Dear Marta,

The readable magnetoresistance of your three-terminal cell is smaller than the value I first worked out. My first attempt, set out below and marked as wrong, gives the read transistor the same resistance in both magnetic states. The current balance of the circuit contradicts this. The mended derivation follows, with the size of the error for your 5 k$\Omega$ junction and 4 k$\Omega$ transistor.

\section*{Circuit and conventions}

The read voltage $V_R$ is applied to one end of the spin-orbit channel, and the other end is left open. The read current $I$ therefore passes in series through part of the channel, the junction, the leads and an n-channel read transistor whose source and body are grounded. The junction resistance is $R_P$ in the parallel state and $R_{AP}$ in the antiparallel state. I take both as independent of voltage. The channel and leads add a constant resistance $R_c$. The transistor resistance $R_T=V/I$ is the static ratio of its drain-source voltage $V$ to its current, not the slope $dV/dI$.

The junction's own ratio and the ratio read at the terminals are
\begin{equation}
\mathrm{TMR}=\frac{R_{AP}-R_P}{R_P},\qquad
M=\frac{R_{\mathrm{tot},AP}-R_{\mathrm{tot},P}}{R_{\mathrm{tot},P}},
\label{eq:def}
\end{equation}
where $R_{\mathrm{tot}}=V_R/I$ is the resistance of the whole path. Both states are read at the same $V_R$ and the same gate voltage.

For the numbers I take $R_P=5$ k$\Omega$ and read the stated 4 k$\Omega$ as the static transistor resistance in the parallel state at the read voltage. The model also has an assumed TMR of 100\%, an assumed read voltage of 0.4 V and an assumed gate overdrive (gate voltage minus threshold voltage) of 0.3 V. It sets $R_c=0$. The numerical results belong to this model.

\section*{The wrong attempt}

\textbf{This attempt is wrong, and so is its final number.} It starts from the thought that the transistor is the same device at the same gate voltage in both states, and so writes
\begin{equation}
R_{T,AP}=R_{T,P}=4\ \mathrm{k}\Omega
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
The series resistance $R_s=R_c+R_T$ then cancels from the difference of the two total resistances but stays in the denominator:
\begin{equation}
M_{\mathrm{const}}
=\frac{(R_{AP}+R_s)-(R_P+R_s)}{R_P+R_s}
=\frac{\mathrm{TMR}}{1+R_s/R_P}.
\label{eq:const}
\end{equation}
With the values above this gives
\begin{equation}
M_{\mathrm{const}}=55.6\%
\qquad\text{(wrong for this cell)}.
\label{eq:badnumber}
\end{equation}

The algebra of Eq.~(\ref{eq:const}) is sound for a series resistance that is equal in both states. The attempt fails because it never checks that the transistor meets this condition.

\section*{The symptom}

The check needs the transistor's current law. I use the square law of a long-channel transistor below saturation,
\begin{equation}
I=k\left(V_oV-\frac{V^2}{2}\right),\qquad 0\le V\le V_o,
\label{eq:law}
\end{equation}
where $V_o$ is the gate overdrive and $k$ is a constant of the device. Because the source is grounded, $V_o$ is the same in both states. Dividing $V$ by $I$ gives
\begin{equation}
R_T(V)=\frac{1}{k\,(V_o-V/2)},
\label{eq:RT}
\end{equation}
which rises with the drain voltage.

The parallel state fixes $k$. There the transistor takes the share
\begin{equation}
V_P=V_R\,\frac{R_{T,P}}{R_P+R_c+R_{T,P}}=0.178\ \mathrm{V}
\label{eq:VP}
\end{equation}
of the read voltage, and Eq.~(\ref{eq:RT}) yields
\begin{equation}
k=\frac{1}{R_{T,P}\,(V_o-V_P/2)}=1.18\ \mathrm{mA/V^2}.
\label{eq:k}
\end{equation}

Now take the antiparallel state as the wrong attempt describes it. A transistor of 4 k$\Omega$ in series with a junction of 10 k$\Omega$ would have a drain voltage of 0.114 V, and the junction would carry 0.0286 mA. At that drain voltage, however, Eq.~(\ref{eq:law}) makes the transistor carry 0.0329 mA. Two elements in series cannot carry different steady currents. This mismatch gives the error away.

\section*{The faulty line}

The faulty line is Eq.~(\ref{eq:slip}). An equal gate voltage fixes the transistor's current-voltage curve, but not the point on that curve at which the transistor works. When the junction switches to its higher resistance, it takes a larger share of $V_R$. The drain voltage falls, and by Eq.~(\ref{eq:RT}) the transistor resistance falls with it.

\section*{The mended derivation}

Let $R_{T,P}$ and $R_{T,AP}$ differ. The definition of $M$ in Eq.~(\ref{eq:def}) then gives
\begin{equation}
M=\frac{R_{AP}+R_c+R_{T,AP}}{R_P+R_c+R_{T,P}}-1
=\frac{\mathrm{TMR}\,R_P+R_{T,AP}-R_{T,P}}{R_P+R_c+R_{T,P}}.
\label{eq:M}
\end{equation}
This holds for any transistor law, provided each $R_T$ is taken at the working point of its own state. If the two values agree, Eq.~(\ref{eq:const}) returns.

To find the working point, write $r=R+R_c$ for everything in series with the transistor, where $R$ is $R_P$ or $R_{AP}$. The current through $r$ equals the transistor current:
\begin{equation}
\frac{V_R-V}{r}=k\left(V_oV-\frac{V^2}{2}\right).
\label{eq:balance}
\end{equation}
Multiplying by $r$ and collecting powers of $V$ gives
\begin{equation}
\frac{kr}{2}V^2-bV+V_R=0,\qquad b=1+krV_o.
\label{eq:quad}
\end{equation}
The two roots lie on either side of $b/(kr)=V_o+1/(kr)$. The larger one exceeds $V_o$ and falls outside the range of Eq.~(\ref{eq:law}). The smaller one is the working point,
\begin{equation}
V=\frac{2V_R}{b+\sqrt{b^2-2krV_R}}.
\label{eq:V}
\end{equation}
It lies below $V_o$ when $V_R<V_o+krV_o^2/2$. This condition is strictest for the smaller $r$, that of the parallel state, and the model cell meets it.

The sign of the correction follows without numbers. Write Eq.~(\ref{eq:balance}) as
\begin{equation}
V+rk\left(V_oV-\frac{V^2}{2}\right)=V_R .
\label{eq:mono}
\end{equation}
For $0<V<V_o$ the left side rises with $V$ and with $r$. At fixed $V_R$ a larger $r$ therefore requires a smaller $V$. Since $R_{AP}>R_P$, it follows that $V_{AP}<V_P$, and Eq.~(\ref{eq:RT}) gives $R_{T,AP}<R_{T,P}$. The transistor takes back part of the resistance change that the junction supplies, and $M$ lies below $M_{\mathrm{const}}$.

From the parallel to the antiparallel state the working point slides down the transistor's curve and leaves the straight line of constant $R_T$, so the antiparallel current is higher than the wrong attempt has it. The plot shows the transistor current of Eq.~(\ref{eq:law}) and the junction current $(V_R-V)/r$ in each state against the drain voltage $V$. It is drawn for the model cell, with $R_P=5$ k$\Omega$, $R_{AP}=10$ k$\Omega$, $R_c=0$, $V_R=0.4$ V, $V_o=0.3$ V and $k=1.18$ mA/V$^2$ held fixed; the straight line through the origin has the constant resistance 4 k$\Omega$ of Eq.~(\ref{eq:slip}).

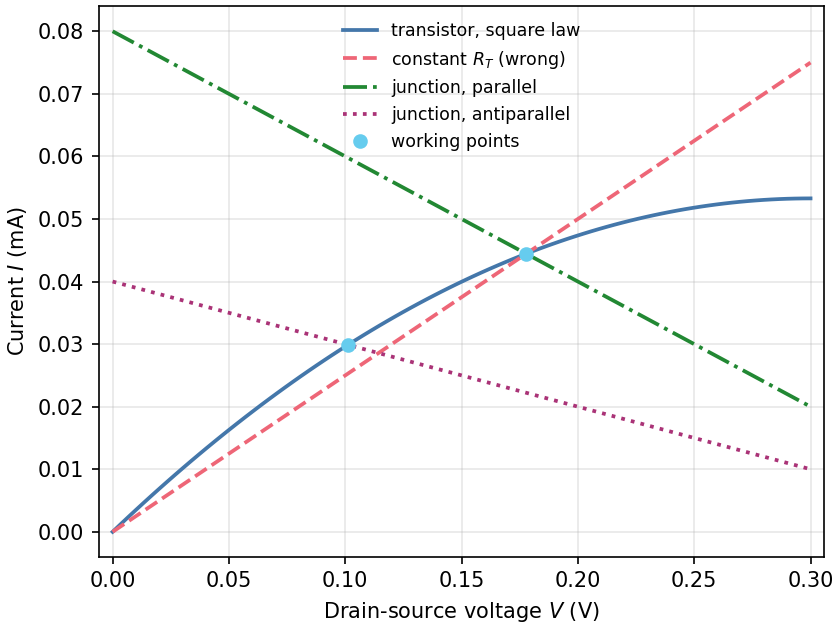

The sign of the readout does not reverse. The current in Eq.~(\ref{eq:law}) rises with $V$ below $V_o$, so $I_{AP}<I_P$, and at fixed read voltage
\begin{equation}
M=\frac{I_P}{I_{AP}}-1>0.
\label{eq:currents}
\end{equation}

\section*{The size of the error in your cell}

Equation~(\ref{eq:V}) with $r=R_{AP}$ gives the antiparallel working point. The two states compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & parallel & antiparallel \\
\hline
junction resistance (k$\Omega$) & 5 & 10 \\
drain voltage (V) & 0.178 & 0.101 \\
transistor resistance (k$\Omega$) & 4 & 3.39 \\
total resistance (k$\Omega$) & 9 & 13.4 \\
read current (mA) & 0.0444 & 0.0299 \\
\hline
\end{tabular}
\end{center}

Equation~(\ref{eq:M}) then gives the corrected ratio
\begin{equation}
M=48.7\%.
\label{eq:good}
\end{equation}
The wrong attempt overstates it by
\begin{equation}
M_{\mathrm{const}}-M=\frac{R_{T,P}-R_{T,AP}}{R_P+R_c+R_{T,P}},
\label{eq:error}
\end{equation}
which is 6.83 percentage points, or 14.0\% of the corrected ratio. The current difference available to the sense amplifier shrinks as well. The wrong attempt promises 0.0159 mA between the two states, and the mended derivation gives 0.0146 mA.

\section*{How the error depends on the read}

The error vanishes as the read voltage goes to zero at fixed $k$ and $V_o$. Let $R_0=1/(kV_o)$ be the transistor resistance at zero drain voltage. To first order in voltage,
\begin{equation}
R_T=R_0\left(1+\frac{V}{2V_o}\right),\qquad
V=V_R\,\frac{R_0}{r+R_0}.
\label{eq:small}
\end{equation}
Insert these in Eq.~(\ref{eq:error}), with $r_P=R_P+R_c$ and $r_{AP}=R_{AP}+R_c$. The leading term is
\begin{equation}
M_{\mathrm{const}}-M\simeq
\frac{V_R}{2V_o}\,
\frac{R_0^2\,(R_{AP}-R_P)}{(r_P+R_0)^2\,(r_{AP}+R_0)}.
\label{eq:slope}
\end{equation}
In this limit, halving the read voltage halves the error. A larger overdrive at fixed $k$ and $V_R$ also reduces it: with $1/V_o=kR_0$, the right side of Eq.~(\ref{eq:slope}) is proportional to $[R_0/(r_P+R_0)]^2\,R_0/(r_{AP}+R_0)$, which falls as $R_0$ falls.

A read at fixed current behaves differently. For a current below $kV_o^2/2$, Eq.~(\ref{eq:law}) has one solution $V$ between zero and $V_o$, because the current rises steadily over that range. The same current in both states therefore means the same drain voltage and the same $R_T$. Equation~(\ref{eq:slip}) is then true, and Eq.~(\ref{eq:const}) applies. If your source held the parallel-state current of 0.0444 mA in both states, the model cell would show 55.6\%. The supply would have to rise from 0.4 V to 0.622 V when the junction switches. My first number thus answers a question about a current-driven read, whereas your read is voltage-driven.

You can test the condition on your bench without knowing $k$ or $V_o$. Record the drain-source voltage and the read current in each state, and divide one by the other. If the two quotients agree, use Eq.~(\ref{eq:const}). If they differ, put each into its own place in Eq.~(\ref{eq:M}).

Yours,

Henrik